\section*{Problem}

Derive the CC2 ground-state equations for a closed-shell molecule whose Hartree--Fock orbitals need not be canonical. Find the correlation energy of a minimal-basis model of LiH whose two occupied orbitals have been mixed by a rotation.

\textbf{The attempt in Part 2 is wrong.} Parts 3 and 4 expose it, Part 5 gives the correct solution, and Part 6 measures the error.

\section*{1. Premises}

\paragraph{Conventions.} We use atomic units (bohr $a_0$, hartree $E_h$, millihartree $\mathrm{m}E_h$), fixed nuclei and real orthonormal orbitals $\phi_p$. The indices $i,j,k,l$ label occupied orbitals, $a,b,c,d$ virtual orbitals and $p,q,r,s$ either kind. Let $E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma}$, and let $(pq|rs)$ be the Coulomb repulsion between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$. The electronic Hamiltonian is
\begin{equation}
H=\sum_{pq}h_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)\,(E_{pq}E_{rs}-\delta_{qr}E_{ps})=F+\Phi ,
\end{equation}
with the Fock operator
\begin{equation}
F=\sum_{pq}f_{pq}E_{pq},\qquad f_{pq}=h_{pq}+\sum_k\bigl[2(pq|kk)-(pk|kq)\bigr].
\label{fock}
\end{equation}
The reference $|0\rangle$ is a converged restricted Hartree--Fock determinant, so $f_{ia}=0$. The orbitals are called canonical if the occupied and virtual blocks of $f$ are diagonal as well. The eigenvalues of $f$ are $\varepsilon_p$, and we assume that every virtual eigenvalue lies above every occupied one.

The cluster operators are
\begin{equation}
T_1=\sum_{ai}t_i^aE_{ai},\qquad T_2=\frac12\sum_{aibj}t_{ij}^{ab}E_{ai}E_{bj},\qquad t_{ij}^{ab}=t_{ji}^{ba}.
\end{equation}
For a spin-free operator $X$, write the singly excited part of $X|0\rangle$ as $\sum\langle X\rangle_i^aE_{ai}|0\rangle$ and the doubly excited part as $\frac12\sum\langle X\rangle_{ij}^{ab}E_{ai}E_{bj}|0\rangle$, with $\langle X\rangle_{ij}^{ab}=\langle X\rangle_{ji}^{ba}$. In this notation $\langle H\rangle_i^a=f_{ai}$ and $\langle H\rangle_{ij}^{ab}=(ai|bj)$.

\paragraph{The CCSD equations.} A tilde denotes $\tilde X=e^{-T_1}Xe^{T_1}$. This transformation sends $a_i^\dagger$ to $a_i^\dagger-\sum_at_i^aa_a^\dagger$ and $a_a$ to $a_a+\sum_it_i^aa_i$ for each spin, and leaves $a_a^\dagger$ and $a_i$ unchanged. Hence $\tilde H$ has the form of $H$ with modified integrals $\tilde h_{pq}$ and $\widetilde{(pq|rs)}$, obtained by the replacements
\begin{equation}
\phi_a\to\phi_a-\sum_it_i^a\phi_i\ \ \text{in positions }p,r,\qquad
\phi_i\to\phi_i+\sum_at_i^a\phi_a\ \ \text{in positions }q,s.
\end{equation}
We take the CCSD equations as known:
\begin{equation}
\bigl\langle\tilde H+[\tilde H,T_2]\bigr\rangle_i^a=0,\qquad
\bigl\langle\tilde H+[\tilde H,T_2]+\tfrac12[[\tilde H,T_2],T_2]\bigr\rangle_{ij}^{ab}=0.
\label{ccsd}
\end{equation}
With $u_{ij}^{ab}=2t_{ij}^{ab}-t_{ji}^{ab}$, and with $\tilde f$ built from the modified integrals as in \eqref{fock}, the singles equation reads
\begin{equation}
\tilde f_{ai}+\sum_{kc}u_{ik}^{ac}\tilde f_{kc}+\sum_{kcd}u_{ki}^{cd}\,\widetilde{(ad|kc)}-\sum_{klc}u_{kl}^{ac}\,\widetilde{(ki|lc)}=0,
\label{singles}
\end{equation}
and the correlation energy is
\begin{equation}
E_c=\sum_{aibj}\bigl[2(ia|jb)-(ib|ja)\bigr]\bigl(t_{ij}^{ab}+t_i^at_j^b\bigr).
\label{energy}
\end{equation}
Numerical solutions are obtained by iteration from $T_1=0$.

\paragraph{The LiH model.} The basis has one function for each occupied atomic orbital: Li $1s$, Li $2s$ and H $1s$, without Li $2p$. Each is a single normalised Gaussian proportional to $e^{-\alpha r^2}$, centred on its nucleus. The assumed exponents are $2.0$, $0.05$ and $0.2\;a_0^{-2}$, in that order, and the assumed bond length is $3.0\;a_0$. All numbers below belong to this model.

For Gaussians $\mu,\nu$ a distance $D$ apart, put $\gamma=\alpha_\mu+\alpha_\nu$ and $m=\alpha_\mu\alpha_\nu/\gamma$, and let $\mathbf P$ be the mean of their centres weighted by the exponents. The Gaussian product theorem gives
\begin{equation}
\begin{aligned}
S_{\mu\nu}&=(4m/\gamma)^{3/4}e^{-mD^2},\\
h_{\mu\nu}&=S_{\mu\nu}\Bigl[m(3-2mD^2)-\sum_CZ_C\,B(\gamma,|\mathbf P-\mathbf R_C|)\Bigr],\\
(\mu\nu|\kappa\tau)&=S_{\mu\nu}S_{\kappa\tau}\,B\Bigl(\frac{\gamma\gamma'}{\gamma+\gamma'},|\mathbf P-\mathbf P'|\Bigr).
\end{aligned}
\end{equation}
Here $\gamma'$ and $\mathbf P'$ belong to the pair $\kappa\tau$, the nuclei at $\mathbf R_C$ have charges $Z_C=3$ and $1$, and $B(\gamma,x)=\operatorname{erf}(\sqrt\gamma\,x)/x$ with $B(\gamma,0)=2\sqrt{\gamma/\pi}$.

The Hartree--Fock equations for four electrons yield two occupied orbitals, $1$ and $2$, and one virtual orbital $v$. Orbital $1$ is the Li core: its overlap with the Li $1s$ function has magnitude $0.992$. Define $\Delta_i=\varepsilon_v-\varepsilon_i$ and $K_{ij}=(vi|vj)$, and choose the relative sign of the occupied orbitals so that $K_{12}>0$. Then
\begin{equation}
\begin{aligned}
&\varepsilon_1=-1.8872\,E_h,\quad \varepsilon_2=-0.2576\,E_h,\quad \varepsilon_v=0.0909\,E_h,\\
&\Delta_1=1.9780\,E_h,\quad \Delta_2=0.3484\,E_h,\\
&K_{11}=16.74\,\mathrm{m}E_h,\quad K_{12}=1.418\,\mathrm{m}E_h,\quad K_{22}=46.18\,\mathrm{m}E_h.
\end{aligned}
\end{equation}
The non-canonical orbitals of the problem are
\begin{equation}
\phi_1'=\phi_1\cos\theta+\phi_2\sin\theta,\qquad \phi_2'=-\phi_1\sin\theta+\phi_2\cos\theta .
\label{rot}
\end{equation}
In these orbitals
\begin{equation}
\begin{aligned}
f_{11}'&=\varepsilon_1\cos^2\theta+\varepsilon_2\sin^2\theta,\qquad f_{22}'=\varepsilon_1\sin^2\theta+\varepsilon_2\cos^2\theta,\\
f_{12}'&=\tfrac12(\varepsilon_2-\varepsilon_1)\sin2\theta,\\
K_{11}'&=K_{11}\cos^2\theta+K_{12}\sin2\theta+K_{22}\sin^2\theta,\\
K_{22}'&=K_{11}\sin^2\theta-K_{12}\sin2\theta+K_{22}\cos^2\theta,\\
K_{12}'&=K_{12}\cos2\theta+\tfrac12(K_{22}-K_{11})\sin2\theta .
\end{aligned}
\label{primed}
\end{equation}

\section*{2. A wrong attempt}

\textbf{This part contains a false step, and its answer is wrong.}

Count $T_1$ as zeroth order, and $\Phi$ and $T_2$ as first order. Keep the singles equation \eqref{singles} whole, and keep the doubles equation through first order:
\begin{equation}
\widetilde{(ai|bj)}+\bigl\langle[F,T_2]\bigr\rangle_{ij}^{ab}=0.
\tag{W1}\label{w1}
\end{equation}
The attempt now argues that $F$ is a one-electron operator, so that moving an electron from $i$ to $a$ changes its value by the difference of two diagonal elements:
\begin{equation}
[F,E_{ai}]=(f_{aa}-f_{ii})\,E_{ai}.
\tag{W2}\label{w2}
\end{equation}
Applied to both factors of $E_{ai}E_{bj}$, this makes the doubles block diagonal, and each amplitude follows from one division:
\begin{equation}
t_{ij}^{ab}=\frac{\widetilde{(ai|bj)}}{f_{ii}+f_{jj}-f_{aa}-f_{bb}}.
\tag{W3}\label{w3}
\end{equation}
Take the LiH orbitals at $\theta=\pi/4$. Both diagonal occupied Fock elements equal $-1.0724\,E_h$, so every denominator is $-(\Delta_1+\Delta_2)=-2.3265\,E_h$. Inserting \eqref{w3} in \eqref{singles} leaves two equations for the two singles amplitudes. Their iteration converges, and \eqref{energy} gives
\begin{equation}
E_c^{\mathrm w}=-1.062\,\mathrm{m}E_h\qquad\textbf{(wrong)}.
\tag{W4}\label{w4}
\end{equation}

\section*{3. The symptom}

The rotation \eqref{rot} has determinant one, so it leaves $|0\rangle$ unchanged. It also leaves unchanged the operators $H$ and $F$ and the spaces of singly and doubly excited states. The conditions \eqref{singles} and \eqref{w1} state that certain vectors, built from these operators and from $T_1$ and $T_2$, have no component in those spaces. A pair of operators $T_1,T_2$ that solves them at one angle therefore solves them at every angle, with the same energy. The CC2 energy cannot depend on $\theta$.

The recipe of Part 2 fails this check. At $\theta=0$ it gives $-3.419\,\mathrm{m}E_h$, against $-1.062\,\mathrm{m}E_h$ at $\theta=\pi/4$. One molecule, one basis and one determinant have received two correlation energies.

To locate the fault, switch the singles off. With one virtual orbital the bracket in \eqref{energy} reduces to $K_{ij}'$, and \eqref{w3} at $T_1=0$ gives
\begin{equation}
E_0^{\mathrm w}(\theta)=-\frac{K_{11}'^{\,2}}{2\Delta_1'}-\frac{2K_{12}'^{\,2}}{\Delta_1'+\Delta_2'}-\frac{K_{22}'^{\,2}}{2\Delta_2'},\qquad \Delta_i'=\varepsilon_v-f_{ii}'.
\label{wrong0}
\end{equation}
This is $-3.133\,\mathrm{m}E_h$ at $\theta=0$ and $-1.039\,\mathrm{m}E_h$ at $\theta=\pi/4$. The dependence on the angle survives without the singles equation and without the modified integrals, so the fault lies in the passage from \eqref{w1} to \eqref{w3}.

\section*{4. The faulty line}

The false step is \eqref{w2}. From $[E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq}$ and $f_{ia}=0$,
\begin{equation}
[F,E_{ai}]=\sum_cf_{ca}E_{ci}-\sum_kf_{ik}E_{ak}.
\label{comm}
\end{equation}
Line \eqref{w2} keeps the terms $c=a$ and $k=i$ and loses the others. The Hartree--Fock condition removes the occupied--virtual block of $f$, but it places no condition on the off-diagonal elements within the two remaining blocks. In the model, $f_{12}'=0.8148\,E_h$ at $\theta=\pi/4$.

Apply \eqref{comm} to each factor of $E_{ai}E_{bj}$ in $T_2$ and rename the summation indices. The result is
\begin{equation}
\bigl\langle[F,T_2]\bigr\rangle_{ij}^{ab}
=\sum_c\bigl(f_{ac}t_{ij}^{cb}+f_{bc}t_{ij}^{ac}\bigr)-\sum_k\bigl(f_{ki}t_{kj}^{ab}+f_{kj}t_{ik}^{ab}\bigr)
\equiv(\mathcal At)_{ij}^{ab}.
\label{block}
\end{equation}
The doubles block $\mathcal A$ thus couples amplitudes that differ in one index. These couplings come from $F$ and are of zeroth order, like the diagonal terms, so the order counting of CC2 does not remove them.

For the model, abbreviate $t_{ij}=t_{ij}^{vv}$ and $\tilde g_{ij}=\widetilde{(vi|vj)}$ in the rotated orbitals. Equation \eqref{w1} then reads
\begin{equation}
\begin{aligned}
2\Delta_1't_{11}-2f_{12}'t_{12}&=-\tilde g_{11},\\
(\Delta_1'+\Delta_2')\,t_{12}-f_{12}'(t_{11}+t_{22})&=-\tilde g_{12},\\
2\Delta_2't_{22}-2f_{12}'t_{12}&=-\tilde g_{22}.
\end{aligned}
\label{three}
\end{equation}
The amplitudes \eqref{w3} solve this system with $f_{12}'$ deleted. Substituted in the second line at $\theta=\pi/4$, they leave the residual $-f_{12}'(t_{11}+t_{22})=22.5\,\mathrm{m}E_h$, to be compared with the driving term $\tilde g_{12}=15.4\,\mathrm{m}E_h$. The iteration of Part 2 converged to the solution of a different set of equations.

\section*{5. The mended derivation}

\paragraph{Step 1: truncation.} By \eqref{comm}, $[F,T_1]$ is a linear combination of the operators $E_{ai}$. It therefore commutes with $T_1$ and $T_2$, and it produces no double excitation from $|0\rangle$. Likewise $[F,T_2]$ consists of excitation operators and commutes with $T_2$. Hence
\begin{equation}
\tilde H=F+[F,T_1]+\tilde\Phi,\qquad \langle\tilde H\rangle_{ij}^{ab}=\langle\tilde\Phi\rangle_{ij}^{ab}=\widetilde{(ai|bj)},
\end{equation}
and the doubles equation in \eqref{ccsd} becomes
\begin{equation}
\bigl\langle\tilde\Phi+[F,T_2]+[\tilde\Phi,T_2]+\tfrac12[[\tilde\Phi,T_2],T_2]\bigr\rangle_{ij}^{ab}=0.
\end{equation}
With $T_1$ counted as zeroth order and $\Phi$ and $T_2$ as first order, the four terms are of orders one, one, two and three. CC2 keeps the first two, which confirms \eqref{w1}. The CC2 model consists of the unchanged singles equation \eqref{singles}, the energy \eqref{energy} and
\begin{equation}
\boxed{\;\widetilde{(ai|bj)}+\sum_c\bigl(f_{ac}t_{ij}^{cb}+f_{bc}t_{ij}^{ac}\bigr)-\sum_k\bigl(f_{ki}t_{kj}^{ab}+f_{kj}t_{ik}^{ab}\bigr)=0.\;}
\label{cc2}
\end{equation}
The Fock elements here are those of \eqref{fock}, without a tilde.

\paragraph{Step 2: solution for the doubles.} Diagonalise the two blocks of $f$ by orthogonal matrices $U$ and $W$, and label the canonical orbitals by capitals:
\begin{equation}
f_{ij}=\sum_IU_{iI}\,\varepsilon_I\,U_{jI},\qquad f_{ab}=\sum_AW_{aA}\,\varepsilon_A\,W_{bA}.
\end{equation}
Each of the four terms of \eqref{block} acts on one index of $t$. Transforming all four indices therefore diagonalises $\mathcal A$, with eigenvalues $\varepsilon_A+\varepsilon_B-\varepsilon_I-\varepsilon_J$. These are positive by the premise on the orbital energies, so \eqref{cc2} has a unique solution for given $T_1$:
\begin{equation}
t_{IJ}^{AB}=\frac{\widetilde{(AI|BJ)}}{\varepsilon_I+\varepsilon_J-\varepsilon_A-\varepsilon_B},\qquad
t_{ij}^{ab}=\sum_{IJAB}U_{iI}U_{jJ}W_{aA}W_{bB}\,t_{IJ}^{AB}.
\label{closed}
\end{equation}
The closed form holds in canonical orbitals. In other orbitals one transforms the integrals to the canonical ones, divides, and transforms back. Line \eqref{w3} divides without transforming. Since \eqref{energy} is a full contraction over orthogonally transformed indices, the energy from \eqref{closed} is the same for every choice of $U$ and $W$, as Part 3 requires.

\paragraph{Step 3: cost and storage.} Let the numbers of occupied and virtual orbitals both grow in proportion to the basis size $N$, and work in canonical orbitals. Fix one occupied index $k$. Transforming the basis integrals one index at a time produces all $\widetilde{(ck|di)}$, $\widetilde{(ad|kc)}$ and $\widetilde{(ki|lc)}$ for this $k$ in $O(N^4)$ operations.

Equation \eqref{closed} turns the first set into the $O(N^3)$ amplitudes $t_{ki}^{cd}$. Because $t_{ik}^{cd}=t_{ki}^{dc}$, the same batch supplies $u_{ki}^{cd}$. Its contributions to \eqref{singles} and \eqref{energy} take at most $O(N^4)$ operations, after which the batch can be discarded. Summing over $k$ gives $O(N^5)$ operations per iteration, with no stored array of all the doubles. The singles are the sole amplitudes carried from one iteration to the next.

\paragraph{Step 4: relation to MP2.} At $T_1=0$ the tildes disappear, and \eqref{closed} in \eqref{energy} gives the second-order M{\o}ller--Plesset energy, in canonical orbitals
\begin{equation}
E_{\mathrm{MP2}}=\sum_{aibj}\frac{(ai|bj)\bigl[2(ia|jb)-(ib|ja)\bigr]}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}.
\label{mp2}
\end{equation}
To find the effect of the singles, put $H=F+\lambda\Phi$ and expand in $\lambda$ the solution that vanishes at $\lambda=0$. The doubles begin at order $\lambda$. The singles have no first-order source, because $\langle\Phi\rangle_i^a=0$, and begin at order $\lambda^2$. They enter \eqref{cc2} through $\lambda[\Phi,T_1]$, so the doubles have no $\lambda^2$ term and change first at order $\lambda^3$.

The integrals in \eqref{energy} carry one more factor $\lambda$, and the product of two singles contributes from order $\lambda^5$. Therefore
\begin{equation}
E_c=\lambda^2E_{\mathrm{MP2}}+\lambda^4E^{(4)}+O(\lambda^5).
\label{series}
\end{equation}
To evaluate $E^{(4)}$, let $F_0=F-\langle0|F|0\rangle$, and let $P_1$ and $P_2$ project on single and double excitations. Write $|D_1\rangle$, $|S_2\rangle$ and $|D_3\rangle$ for the coefficients of $\lambda$, $\lambda^2$ and $\lambda^3$ in $(T_1+T_2)|0\rangle$ that are doubly, singly and doubly excited, respectively. The amplitude equations give
\begin{equation}
F_0|D_1\rangle=-P_2\Phi|0\rangle,\qquad F_0|S_2\rangle=-P_1\Phi|D_1\rangle,\qquad F_0|D_3\rangle=-P_2\Phi|S_2\rangle .
\end{equation}
Using the first, the third and the second of these in turn,
\begin{equation}
\begin{aligned}
E^{(4)}&=\langle0|\Phi|D_3\rangle=-\langle D_1|F_0|D_3\rangle=\langle D_1|\Phi|S_2\rangle=-\langle S_2|F_0|S_2\rangle\\
&=-2\sum_{ai}(\varepsilon_a-\varepsilon_i)\bigl(t_i^{a(2)}\bigr)^2 .
\end{aligned}
\end{equation}
Here $t_i^{a(2)}$ are the second-order singles in canonical orbitals, and the factor $2$ is the squared norm of $E_{ai}|0\rangle$. The CC2 energy is thus correct through second order and has no third-order term. It differs from MP2 first at fourth order, provided the second-order singles do not all vanish.

\section*{6. The size of the error in the LiH model}

\paragraph{Correct values.} In canonical orbitals, \eqref{mp2} gives $E_{\mathrm{MP2}}=-3.133\,\mathrm{m}E_h$. Solving \eqref{singles} together with \eqref{closed} gives
\begin{equation}
\boxed{\;E_c=-3.419\,\mathrm{m}E_h.\;}
\end{equation}
Solving \eqref{singles} with the coupled system \eqref{three} at $\theta=\pi/4$ gives $-3.419\,\mathrm{m}E_h$ again, so the symptom has gone. The singles change the energy by $E_c-E_{\mathrm{MP2}}=-0.285\,\mathrm{m}E_h$, of which the fourth-order term is $E^{(4)}=-0.161\,\mathrm{m}E_h$.

\paragraph{Wrong values.} The table lists the results of \eqref{w3}, first at $T_1=0$ and then with converged singles. The error is $E_c^{\mathrm w}-E_c$, and the last column gives it as a percentage of $|E_c|$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\theta$ (rad) & $f_{12}'$ ($E_h$) & $E_0^{\mathrm w}$ ($\mathrm{m}E_h$) & $E_c^{\mathrm w}$ ($\mathrm{m}E_h$) & error ($\mathrm{m}E_h$) & error (\%)\\
\hline
$0$ & $0$ & $-3.133$ & $-3.419$ & $0$ & $0$\\
$0.1$ & $0.1619$ & $-2.945$ & $-3.185$ & $0.233$ & $6.8$\\
$0.3$ & $0.4601$ & $-2.055$ & $-2.157$ & $1.262$ & $36.9$\\
$\pi/4$ & $0.8148$ & $-1.039$ & $-1.062$ & $2.357$ & $68.9$\\
\hline
\end{tabular}
\end{center}

\paragraph{Small angles.} To first order in $\theta$, \eqref{primed} leaves the $\Delta_i'$ unchanged, while $K_{11}'$, $K_{22}'$ and $K_{12}'$ change by $2\theta K_{12}$, $-2\theta K_{12}$ and $\theta(K_{22}-K_{11})$. Inserting these changes in \eqref{wrong0} gives
\begin{equation}
E_0^{\mathrm w}(\theta)-E_{\mathrm{MP2}}=2K_{12}\,\frac{\Delta_1-\Delta_2}{\Delta_1+\Delta_2}\left(\frac{K_{11}}{\Delta_1}+\frac{K_{22}}{\Delta_2}\right)\theta+O(\theta^2).
\end{equation}
The slope is $0.280\,\mathrm{m}E_h$ per radian. It is positive, so a small positive rotation raises $E_0^{\mathrm w}$ and a small negative one lowers it. The wrong second-order energy is therefore neither an upper nor a lower bound on the correct one.

\paragraph{Equal mixing.} At $\theta=\pi/4$ all denominators in \eqref{wrong0} equal $\Delta_1+\Delta_2$, and the sum $\sum_{ij}K_{ij}'^{\,2}$ is invariant under the rotation. Hence $E_0^{\mathrm w}=-(K_{11}^2+2K_{12}^2+K_{22}^2)/(\Delta_1+\Delta_2)$. On subtracting \eqref{mp2}, the $K_{12}$ terms cancel:
\begin{equation}
E_0^{\mathrm w}(\pi/4)-E_{\mathrm{MP2}}=\frac{\Delta_1-\Delta_2}{2(\Delta_1+\Delta_2)}\left(\frac{K_{22}^2}{\Delta_2}-\frac{K_{11}^2}{\Delta_1}\right)=2.094\,\mathrm{m}E_h .
\label{err}
\end{equation}
The double excitation out of the valence orbital $2$ supplies $97.7$\,\% of $E_{\mathrm{MP2}}$. The slip replaces its denominator $2\Delta_2$ by $\Delta_1+\Delta_2$, which contains the core excitation energy, and so multiplies its contribution by $0.300$.

The error \eqref{err} is quadratic in the integrals $K_{ij}$ and hence of second order in $\Phi$, whereas the difference between CC2 and MP2 in \eqref{series} is of fourth order. The slip thus destroys the correctness of the energy through second order. With converged singles, the wrong answer \eqref{w4} lies $2.357\,\mathrm{m}E_h$ above the CC2 energy of the model. This is $68.9$\,\% of $|E_c|$ and $8.27$ times the magnitude of the whole difference between CC2 and MP2.

The wrong energy $E_0^{\mathrm w}(\theta)$ of \eqref{wrong0} climbs out of a valley near $\theta=0$ for either sense of rotation, and at $\theta=\pm\pi/4$ it has lost 67\,\% of the magnitude of $E_{\mathrm{MP2}}$. The figure plots it for the fixed basis and bond length of the model, with the tabulated values of $E_c^{\mathrm w}$ as points, which show that converged singles do not stop the rise. The correct energies $E_{\mathrm{MP2}}$ and $E_c$ do not depend on $\theta$ and appear as horizontal lines.

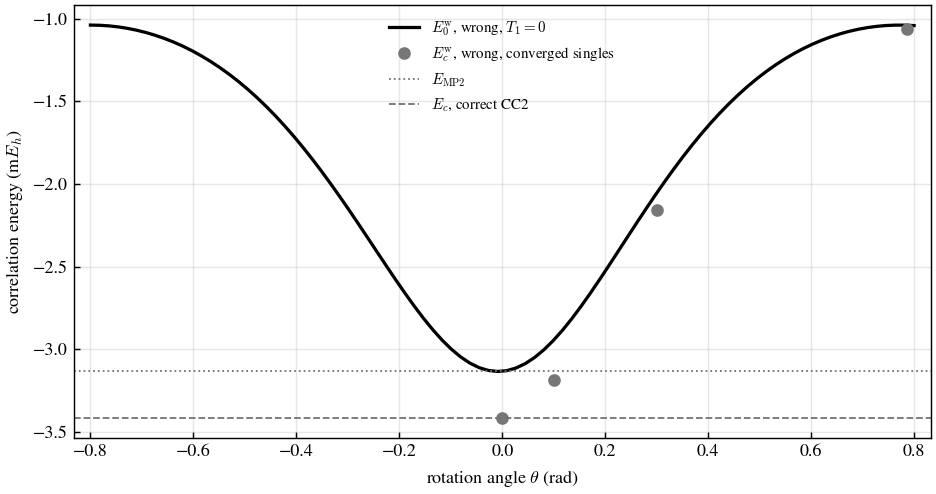

